In a virtual crystal, every site carries the average of the Si and Ge potentials. Let an amplitude $s$ turn this average into a real pattern: double layers of Ge and Si alternating along [111], with Ge and Si exchanged when $s$ changes sign. The energies come from density-functional response theory on a fixed diamond lattice, with a small basis and a coarse k mesh. The notes build up the black curve from the straight lines around it.

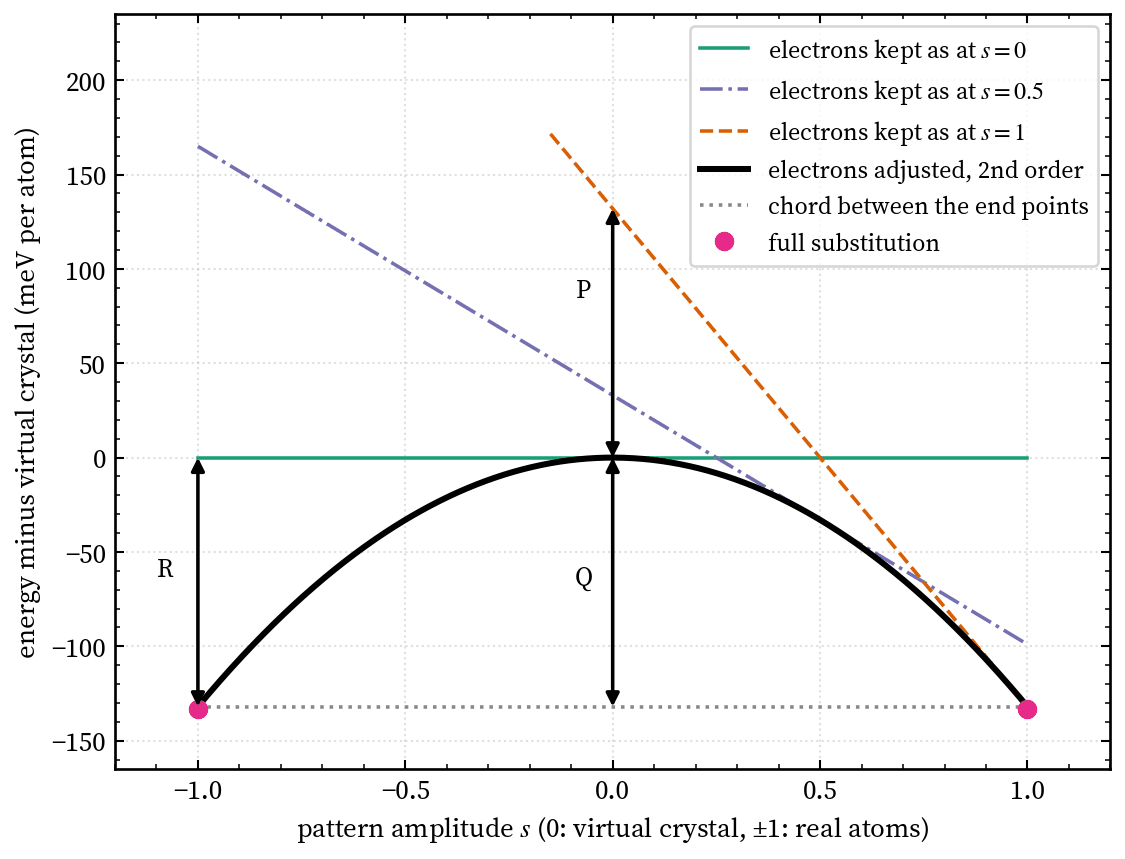

**Teal line, anywhere.** The electrons stay as they were in the virtual crystal while the potentials change. With the electrons fixed, the energy is linear in $s$, because the potentials are. Here the slope is also zero: all sites hold equivalent electrons, so what the Ge-like sites contribute, the Si-like sites cancel.

**Arrow R, left edge.** Now the electrons may adjust to the real atoms. R is the net gain, and all of it comes from their response.

**Arrow P, centre.** Take the electrons adapted to $s=1$ and put them back into the virtual crystal. There is no pattern left to reward their distortion, so P is its bare cost. Compare its length with R.

**Orange line, from $s=0$ to $s=1$.** Keep those distorted electrons and switch the pattern on. The line descends by P + Q, twice the net gain. Half of what the potential gives back has paid for the distortion: this is the factor ½ of linear response, drawn as lengths.

**Blue line, where it meets $s=0$.** These electrons are adapted to half the amplitude. Measure their height above zero against P: the ratio shows how the distortion cost grows with amplitude.

**Black curve, at the points of contact.** Each line touches the curve where its electrons are the right ones and lies above it elsewhere. The ground state picks the lowest line at every $s$, and a minimum over straight lines can never bend upward. That concavity is exact; the parabolic shape is the second-order part.

**Magenta points.** These are separate self-consistent calculations with real atoms. The parabola, fixed by its curvature at $s=0$, misses them by only about 1 meV per atom.

**Arrow Q, down to the dotted chord.** Concavity places the virtual crystal above the mean of a pattern and its reverse, here by Q. Is Q the energy of ordering? Set its length against 134 meV per atom, the second-order lowering that each site contributes by becoming either Si or Ge, whatever its neighbours are. Almost nothing remains for the arrangement. Indeed, shifting the layer sequence from GeGeSiSi to GeSiSiGe changes the energy by only about 3.5 meV per atom. The deep arch mostly measures the step from averaged atoms to real ones; alloy ordering is decided within a few meV at its foot.